\section*{Cubic symmetry in the inverted Kane model of CsPbI$_3$}

At the R point of cubic CsPbI$_3$ the inverted Kane model places an s-like valence doublet $R_6^+$ below three p-like conduction orbitals $X,Y,Z$. Spin-orbit coupling splits the latter into a $j=1/2$ doublet $R_6^-$ at the gap energy $E_g$ and a $j=3/2$ quartet at $E_g+\Delta$. The band-edge parameters of the model are
\begin{equation}
\begin{array}{l}
\displaystyle \frac{m_0}{m_e}=1+\frac{E_p}{3E_g},\qquad
\frac{m_0}{m_h}=-1+\frac{E_p}{3}\left[\frac1{E_g}+\frac2{E_g+\Delta}\right],\\
\displaystyle \vphantom{\Bigg|} g_e=-\frac23+\frac{2E_p}{3E_g},\qquad
g_h=2-\frac{2E_p}{3}\left[\frac1{E_g}-\frac1{E_g+\Delta}\right].
\end{array}
\label{cubic}
\end{equation}
Each has one value for all directions. The assumption examined here is the one behind that isotropy: $X$, $Y$ and $Z$ have the same energy. A stretch of the crystal along $z$ removes it.

\subsection*{Conventions and premises}

Energies are counted from the valence edge, and $\mathbf K$ is the wave vector measured from R. The Kane energy is $E_p=2|\langle S|p_x|X\rangle|^2/m_0$. The free-electron $g$ factor is set to 2, the electron charge is $-e$, and $\mu_B=e\hbar/2m_0$. Both $g$ factors describe electron states through $\frac12 g\mu_B B\sigma_z$, where $\sigma_z=+1$ belongs to angular momentum $+1/2$ along $z$. The mass $m_h$ is positive for a band that bends downward.

The stretch is uniform and keeps both the primitive cell and inversion symmetry. It acts through the orbital energies, while $E_p$ stays the same for all three directions. Remote bands, which would add further terms to each line of (\ref{cubic}), are left out.

\subsection*{Where the assumption enters}

Rotation symmetry about $z$ sorts the conduction states by $J_z$. Define $|\pm\rangle=\mp(X\pm iY)/\sqrt2$. The states with $J_z=+1/2$ are mixtures of $|Z\uparrow\rangle$ and $|{+}\downarrow\rangle$. Call the lower mixture $c$ and the upper one $d$:
\begin{equation}
\begin{array}{l}
c=\sqrt{w}\,|Z\uparrow\rangle-\sqrt{1-w}\,|{+}\downarrow\rangle,\\
d=\sqrt{1-w}\,|Z\uparrow\rangle+\sqrt{w}\,|{+}\downarrow\rangle .
\end{array}
\label{states}
\end{equation}
Their energies are $E_1$ and $E_2$. The state $|{+}\uparrow\rangle$, with $J_z=3/2$, stands alone at $E_3$. Time reversal supplies a partner for each state at the same energy.

\textbf{Stop and predict.} What is $w$, the share of $Z$ in the conduction edge, if the three orbitals are equivalent?

It is $1/3$. The doublet $j=1/2$ singles out no axis, so its three orbital shares are equal. Cubic symmetry also gives $E_1=E_g$ and $E_2=E_3=E_g+\Delta$. These are the places where the assumption enters. We therefore keep $w,E_1,E_2,E_3$ open for as long as we can.

\paragraph{Masses along $z$.} For $\mathbf K$ along $z$, the state $S\uparrow$ couples to $Z\uparrow$ with squared strength $E_p\hbar^2K^2/2m_0$. The state $c$ holds the fraction $w$ of $Z\uparrow$, and $d$ holds the rest. Second-order perturbation theory pushes the valence state down and the conduction state up:
\begin{equation}
\frac{m_0}{m_{e\parallel}}=1+\frac{E_pw}{E_1},\qquad
\frac{m_0}{m_{h\parallel}}=-1+E_p\left[\frac{w}{E_1}+\frac{1-w}{E_2}\right].
\label{massw}
\end{equation}

\paragraph{The $g$ factors along $z$.} In a field $B$ along $z$ the components of $\mathbf K$ obey $[K_x,K_y]=-ieB/\hbar$. With $K_\pm=K_x\pm iK_y$ this gives
\begin{equation}
K_-K_+=K_x^2+K_y^2+\frac{eB}{\hbar},\qquad
K_+K_-=K_x^2+K_y^2-\frac{eB}{\hbar}.
\label{order}
\end{equation}

\textbf{Stop and predict.} The order of the two factors matters. Which order appears when $c$ makes a virtual transition to $S\downarrow$ and back?

The coupling from $S$ to the in-plane orbitals is proportional to
\begin{equation}
K_xX+K_yY=\frac{1}{\sqrt2}\left(-K_-|{+}\rangle+K_+|{-}\rangle\right).
\label{circ}
\end{equation}
The return step $S\to|{+}\rangle$ carries $K_-$ and stands on the left. The outward step carries its adjoint $K_+$ and stands on the right. The product is $K_-K_+$, and its field term raises $c$ by $\frac12\mu_BB\,E_p(1-w)/E_1$.

The spin itself contributes $\mu_BB[w-(1-w)]$, because $c$ has spin up with probability $w$. Adding the two parts gives
\begin{equation}
g_{e\parallel}=2(2w-1)+\frac{E_p(1-w)}{E_1}.
\label{gew}
\end{equation}

For $S\uparrow$ there are two routes. The route through $|{-}\uparrow\rangle$ carries $K_-K_+$. This orbital belongs to the time-reversed partners, with fraction $1-w$ at $E_1$ and $w$ at $E_2$. The route through $|{+}\uparrow\rangle$ carries $K_+K_-$ and has the single energy $E_3$. Both routes push the valence state down, so
\begin{equation}
g_{h\parallel}=2-E_p\left[\frac{1-w}{E_1}+\frac{w}{E_2}-\frac1{E_3}\right].
\label{ghw}
\end{equation}
Insert the cubic values $w=1/3$, $E_1=E_g$, $E_2=E_3=E_g+\Delta$. Equations (\ref{massw}), (\ref{gew}) and (\ref{ghw}) then become the four formulas in (\ref{cubic}).

\subsection*{Dropping the assumption}

Let the stretch add the crystal-field energy
\begin{equation}
H_\delta=\delta\left(L_z^2-\frac23\right).
\label{cf}
\end{equation}
It moves $X$ and $Y$ by $+\delta/3$ and $Z$ by $-2\delta/3$. Positive $\delta$ therefore puts $Z$ lowest. The mean energy of the three orbitals stays fixed, since a common shift can be absorbed in $E_g$.

\textbf{Stop and predict.} Does the gap change in first order in $\delta$?

It does not. The unperturbed $c$ contains one third of each orbital, and the shifts add to zero:
\begin{equation}
\langle c|H_\delta|c\rangle=\frac13\left(-\frac{2\delta}{3}\right)+\frac23\left(\frac{\delta}{3}\right)=0 .
\label{gap}
\end{equation}
The upper levels do move. The state $d$ contains two thirds of $Z$, so its shift is $-4\delta/9+\delta/9=-\delta/3$. The state $|{+}\uparrow\rangle$ shifts by $+\delta/3$. To first order,
\begin{equation}
E_1=E_g,\qquad E_2=E_g+\Delta-\frac{\delta}{3},\qquad E_3=E_g+\Delta+\frac{\delta}{3}.
\label{levels}
\end{equation}

The crystal field also mixes $d$ into $c$. The matrix element between the unperturbed states is
\begin{equation}
\langle d|H_\delta|c\rangle=\frac{\sqrt2}{3}\left(-\frac{2\delta}{3}\right)-\frac{\sqrt2}{3}\left(\frac{\delta}{3}\right)=-\frac{\sqrt2\,\delta}{3}.
\label{mix}
\end{equation}
Dividing by $E_1-E_2=-\Delta$ gives the admixed amplitude $\sqrt2\,\delta/(3\Delta)$.

\textbf{Stop and predict.} Does the conduction edge gain or lose $Z$ character when $Z$ is lowered?

It gains. The amplitude of $|Z\uparrow\rangle$ becomes
\begin{equation}
\frac1{\sqrt3}+\sqrt{\frac23}\,\frac{\sqrt2\,\delta}{3\Delta}
=\frac1{\sqrt3}\left(1+\frac{2\delta}{3\Delta}\right),
\label{amp}
\end{equation}
and its square, to first order, is
\begin{equation}
w=\frac13+\eta,\qquad \eta=\frac{4\delta}{9\Delta}.
\label{w}
\end{equation}
The spin-orbit splitting sits in the denominator. The larger $\Delta$ is, the more firmly the three orbitals are locked into equal shares.

\subsection*{The first corrections}

For the electron, the change of $w$ is all that matters in this order. Equations (\ref{massw}) and (\ref{gew}) give
\begin{equation}
\delta\!\left(\frac{m_0}{m_{e\parallel}}\right)=\frac{4E_p\,\delta}{9E_g\Delta},\qquad
\delta g_{e\parallel}=\frac{4\delta}{9\Delta}\left(4-\frac{E_p}{E_g}\right).
\label{de}
\end{equation}
The two parts of $g_{e\parallel}$ compete. More $Z$ character means more spin up, which raises $g_{e\parallel}$. It also means less in-plane orbital motion, which lowers it. The second part wins when $E_p>4E_g$.

For the valence state the moved levels count as well. The bracket of the mass formula changes by
\begin{equation}
\eta\left[\frac1{E_g}-\frac1{E_g+\Delta}\right]+\frac23\,\frac{\delta/3}{(E_g+\Delta)^2}
=\frac{4\delta}{9E_g(E_g+\Delta)}+\frac{2\delta}{9(E_g+\Delta)^2}.
\label{bracket}
\end{equation}
Over a common denominator this becomes
\begin{equation}
\delta\!\left(\frac{m_0}{m_{h\parallel}}\right)=\frac{2E_p\,\delta\,(3E_g+2\Delta)}{9E_g(E_g+\Delta)^2}.
\label{dmh}
\end{equation}
The bracket in (\ref{ghw}) changes by $-4\delta/[9E_g(E_g+\Delta)]$ through $w$ and by $+4\delta/[9(E_g+\Delta)^2]$ through $E_2$ and $E_3$. The sum, multiplied by $-E_p$, is
\begin{equation}
\delta g_{h\parallel}=\frac{4E_p\,\delta\,\Delta}{9E_g(E_g+\Delta)^2}.
\label{dgh}
\end{equation}

\textbf{Check the hole mass yourself.} Set $\Delta=0$ in (\ref{dmh}). What should remain?

Without spin-orbit coupling, $S$ couples along $z$ to the single orbital $Z$ at $E_g-2\delta/3$. Expanding $E_p/(E_g-2\delta/3)$ gives the first-order change $2E_p\delta/(3E_g^2)$. Equation (\ref{dmh}) gives the same.

\subsection*{Directions across the axis}

\textbf{Stop and predict.} The parameters along $z$ have changed. How do those along $x$ respond?

No new perturbation sum is needed. The spin-orbit term, the coupling to $\mathbf K$ and the spin energy in the field keep their form when orbitals, spins, $\mathbf K$ and $\mathbf B$ are rotated together. The change along $x$ for a stretch along $z$ therefore equals the change along $z$ for a stretch along $x$.

Now apply three equal stretches, along $x$, $y$ and $z$. Their crystal fields add to
\begin{equation}
\delta\left(L_x^2+L_y^2+L_z^2-2\right)=0,
\label{sum}
\end{equation}
because $L^2=2$ for p orbitals. The three first-order changes along $z$ must therefore cancel. Those from the $x$ and $y$ stretches are equal, so each is minus one half of the change from the $z$ stretch. For every parameter $M$ in the list $m_0/m_e$, $m_0/m_h$, $g_e$, $g_h$,
\begin{equation}
\delta M_\perp=-\frac12\,\delta M_\parallel .
\label{perp}
\end{equation}
The mean over the three axes keeps its cubic value in first order.

\subsection*{How large is it in CsPbI$_3$?}

The estimate uses a model of CsPbI$_3$ with assumed parameters: $E_g=1.7$ eV, $\Delta=1.5$ eV, $E_p=15$ eV and a crystal field $\delta=0.1$ eV. The numbers below belong to this model.

\textbf{Stop and predict.} Estimate $\eta$ before reading on, and compare it with $1/3$.

Equation (\ref{w}) gives $\eta=0.0296$, so the $Z$ share rises from one third to $0.363$. The four parameters respond as follows.

\begin{center}
\begin{tabular}{lccccc}
 & cubic & $\delta M_\parallel$ & $\delta M_\perp$ & along $z$ & across $z$\\ \hline
$m_0/m_e$ & $3.94$ & $0.261$ & $-0.131$ & $4.20$ & $3.81$\\
$m_0/m_h$ & $5.07$ & $0.155$ & $-0.0776$ & $5.22$ & $4.99$\\
$g_e$ & $5.22$ & $-0.143$ & $0.0715$ & $5.07$ & $5.29$\\
$g_h$ & $-0.757$ & $0.0574$ & $-0.0287$ & $-0.700$ & $-0.786$
\end{tabular}
\end{center}

Along the axis the inverse electron mass grows by $6.6$\,\%, and the inverse hole mass by $3.1$\,\%. The electron mass itself splits from the single value $0.254\,m_0$ into $0.238\,m_0$ along $z$ and $0.262\,m_0$ across it. The ratio of the heavier to the lighter is $1.10$.

The electron $g$ factor falls along $z$, since $E_p>4E_g$ here. The hole $g$ factor is negative and moves toward zero along $z$, by $7.6$\,\% of its cubic magnitude. This is the largest relative change of the four. Its cubic value is what remains after the spin term 2 and the orbital term have partly cancelled.

\subsection*{Test the first order}

The two-state problem for $c$ and $d$ can be solved without expanding in $\delta$. In the basis $|Z\uparrow\rangle,|{+}\downarrow\rangle$ its matrix is
\begin{equation}
\left(\begin{array}{cc}
E_g+\frac{2\Delta}{3}-\frac{2\delta}{3} & \frac{\sqrt2\,\Delta}{3}\\
\frac{\sqrt2\,\Delta}{3} & E_g+\frac{\Delta}{3}+\frac{\delta}{3}
\end{array}\right).
\label{block}
\end{equation}
The lower eigenvalue is
\begin{equation}
E_1=E_g+\frac{\Delta}{2}-\frac{\delta}{6}-\frac{Q}{2},\qquad
Q=\sqrt{\Delta^2-\frac{2\Delta\delta}{3}+\delta^2}.
\label{e1}
\end{equation}

\textbf{Stop and predict.} How can $w$ be read from $E_1$ without computing an eigenvector?

Differentiate. By the Hellmann--Feynman theorem, $dE_1/d\delta=-2w/3+(1-w)/3=1/3-w$. Hence
\begin{equation}
w=\frac12+\frac{\delta-\Delta/3}{2Q}.
\label{wfull}
\end{equation}
With the assumed parameters this gives $w=0.3639$, against $0.3630$ in first order. Equation (\ref{massw}) then yields $m_0/m_{e\parallel}=4.214$, against $4.203$. The first-order value is off by $0.27$\,\%, less than the correction it describes.

\textbf{A last question.} Suppose the crystal is compressed along $z$ so that $\delta$ changes sign. Which direction now has the lighter electron?

By (\ref{de}) and (\ref{perp}) all first-order changes reverse. The conduction edge loses $Z$ character, and the electron becomes lighter across the axis than along it.

The plot below shows the inverse electron mass against $\delta$, with $E_g=1.7$ eV, $\Delta=1.5$ eV and $E_p=15$ eV held fixed. The two first-order lines cross at the cubic value $3.94$, where $\delta=0$, and the lighter direction changes there. The full result along $z$ touches its first-order line at this point and bends above it on both sides.

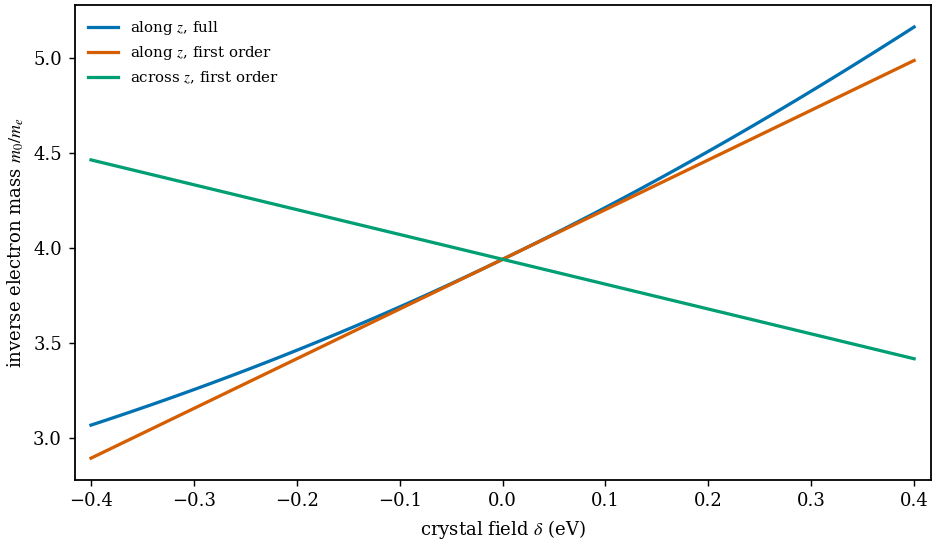

